## How large is the error of the three-point Laplacian where the mesh spacing doubles?

I am discretising Poisson's equation for a one-dimensional Schottky contact on n-type GaAs at zero bias. The metal surface is at $x=0$ and the semiconductor fills $x>0$. My model has uniform, fully ionised donors, Boltzmann electrons and no holes. The data are:

- temperature $T$ = 300 K
- donor density $N_D$ = 10¹⁶ cm⁻³
- static dielectric constant $\varepsilon_r$ = 12.87 (compiled value, Rakita 2019)
- assumed band bending at the contact $V_s$ = 0.7 V

The spacing is $h$ = 10 nm from the contact to $x_0$ = 250 nm and $2h$ beyond. What is the truncation error at $x_0$, how does it scale with $h$, and how much can it shift the potential? Would moving the doubling to $x_1$ = 150 nm reduce it?

## Answer

**1. The error for arbitrary spacings**

Let a node at $x$ have neighbours at $x-a$ and $x+b$. The three-point Laplacian is the difference of the two slopes divided by the cell width $(a+b)/2$:

$$Du=\frac{2}{a+b}\left[\frac{u(x+b)-u(x)}{b}-\frac{u(x)-u(x-a)}{a}\right].$$

For $u$ with five continuous derivatives, Taylor's theorem gives

$$\frac{u(x+b)-u(x)}{b}=u'+\frac b2u''+\frac{b^2}{6}u'''+\frac{b^3}{24}u''''+O(b^4),$$

$$\frac{u(x)-u(x-a)}{a}=u'-\frac a2u''+\frac{a^2}{6}u'''-\frac{a^3}{24}u''''+O(a^4).$$

Subtract, and use $b^2-a^2=(a+b)(b-a)$ and $a^3+b^3=(a+b)(a^2-ab+b^2)$. With $H=\max(a,b)$, the truncation error $\tau=Du-u''$ is

$$\tau=\frac{b-a}{3}u'''+\frac{a^2-ab+b^2}{12}u''''+O(H^3).\tag{1}$$

Where $u'''\neq0$, second order therefore requires $b-a=O(H^2)$, and a fixed ratio $b/a\neq1$ gives first order. For your doubling, $a=h$ and $b=2h$:

$$\tau_0=\frac h3u'''+\frac{h^2}{4}u''''+O(h^3).\tag{2}$$

**2. The derivatives in the depletion region**

Take the potential $\psi$ as zero in the bulk and define $u=-\psi/V_T$, with $V_T=k_BT/q$ and $q$ the elementary charge. The electron density is $N_De^{-u}$, so Poisson's equation reads

$$u''=\frac{1-e^{-u}}{L^2},\qquad L=\sqrt{\frac{\varepsilon_r\varepsilon_0V_T}{qN_D}}.\tag{3}$$

Here $V_T$ = 25.9 mV, the Debye length is $L$ = 42.9 nm, and the contact value is $u_s=V_s/V_T$ = 27.1.

Multiply (3) by $u'$ and integrate, with $u$ and $u'$ vanishing in the bulk. The decaying solution obeys

$$u'=-\frac{G(u)}{L},\qquad G(u)=\sqrt{2(u-1+e^{-u})},$$

so that

$$x=L\int_u^{u_s}\frac{dw}{G(w)}.\tag{4}$$

Differentiating (3) once and twice gives

$$u'''=-\frac{e^{-u}G(u)}{L^3},\qquad u''''=\frac{e^{-u}\,(3-2u-3e^{-u})}{L^4}.\tag{5}$$

**3. The error at the doubling**

Solving (4) at $x_0$ gives $u$ = 1.93 for this model. From (5),

- $u'''$ = −2.69 × 10⁻⁶ nm⁻³
- $u''''$ = −5.57 × 10⁻⁸ nm⁻⁴

The two terms of (2) are then

- $hu'''/3$ = −8.98 × 10⁻⁶ nm⁻²
- $h^2u''''/4$ = −1.39 × 10⁻⁶ nm⁻²

The donor term in (3) is $1/L^2$, so $L^2\tau_0$ expresses the error as a fraction of the donor charge density. To check the expansion, solve (4) at the three nodes, apply $D$ and subtract (3). This gives the last column:

| $h$ (nm) | $L^2\tau_0$, first term (%) | $L^2\tau_0$, both terms (%) | $L^2\tau_0$, direct (%) |
|---|---|---|---|
| 10.0 | −1.65 | −1.91 | −1.90 |
| 5.0 | −0.826 | −0.889 | −0.889 |
| 2.5 | −0.413 | −0.429 | −0.429 |

Successive halvings divide the direct error by 2.14 and 2.07, approaching the factor 2 of a first-order formula.

On a uniform mesh, (1) has the leading term $a^2u''''/12$. At the same point this gives $L^2\tau$ = −0.0853 % for spacing $h$ and −0.341 % for spacing $2h$. The local error at the doubling is thus larger in magnitude than on a mesh that is coarse throughout.

**4. The effect on the potential**

End the mesh at a fixed $X>x_0$ and impose the values of $u$ from (4) at both ends. Let $\delta$ be the discrete solution minus $u$. Subtracting (3) from its discrete form and linearising in $\delta$ gives

$$D\delta-\frac{e^{-u}}{L^2}\,\delta=-\tau.$$

This equation is linear, so each node's contribution can be treated separately. Without the term in $e^{-u}$, the response to $\tau_0$ is a tent function whose slope jumps by $-\tau_0(a+b)/2$ at $x_0$. Its peak is

$$\tau_0\,\frac{a+b}{2}\,\frac{x_0(X-x_0)}{X}.$$

The neighbour weights in $D$ are positive and $e^{-u}>0$, so by the discrete maximum principle the tent bounds the full response in magnitude. Since $(X-x_0)/X<1$, the potential shift due to this node satisfies

$$|\Delta\psi|\le V_T\,|\tau_0|\,\frac{3h}{2}\,x_0.$$

With the direct values of $\tau_0$, the bound is 1.00 mV for your mesh and 0.234 mV after halving $h$. It scales as $h^2$, because the first-order error acts on one cell of width $3h/2$. The other nodes have $\tau=O(h^2)$ and a total width below $X$, so the linearised potential error is second order overall.

**5. Moving the doubling**

Both derivatives in (5) carry the factor $e^{-u}$: without electrons, $u$ would be quadratic and $\tau$ would vanish for any $a$ and $b$. At $x_1$, equation (4) gives $u$ = 7.93, and the direct evaluation gives $L^2\tau$ = −0.019 %. Moving the doubling there reduces the truncation error at the doubling node by a factor of 100.

Inserting (5) into (2) gives the error for any position of the doubling, plotted here for $h$ = 10 nm against the local value of $u$ (the bulk lies to the left), together with the leading errors of the two uniform meshes. The error at the doubling is largest in magnitude near $u=1$, at the edge of the depletion region, and the first-order term dominates it there. The node $x_0$ lies on the flank of this peak, whereas at $x_1$ the factor $e^{-u}$ has suppressed all four curves.

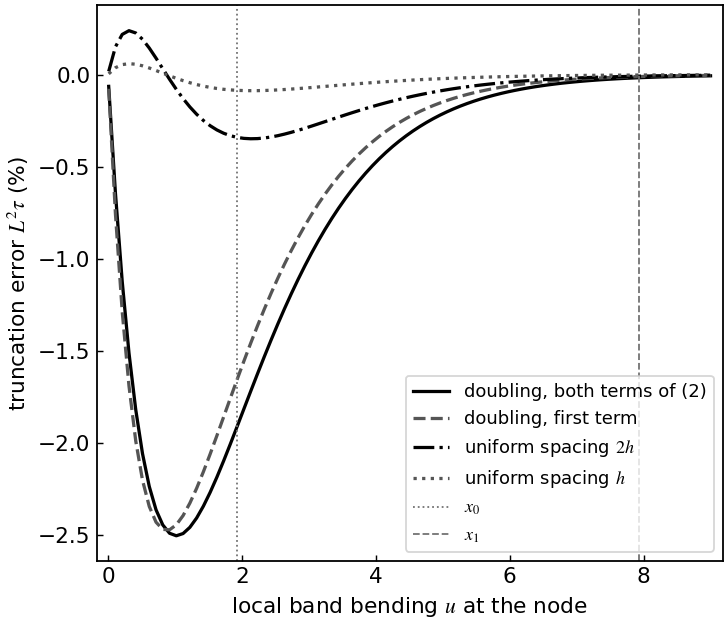

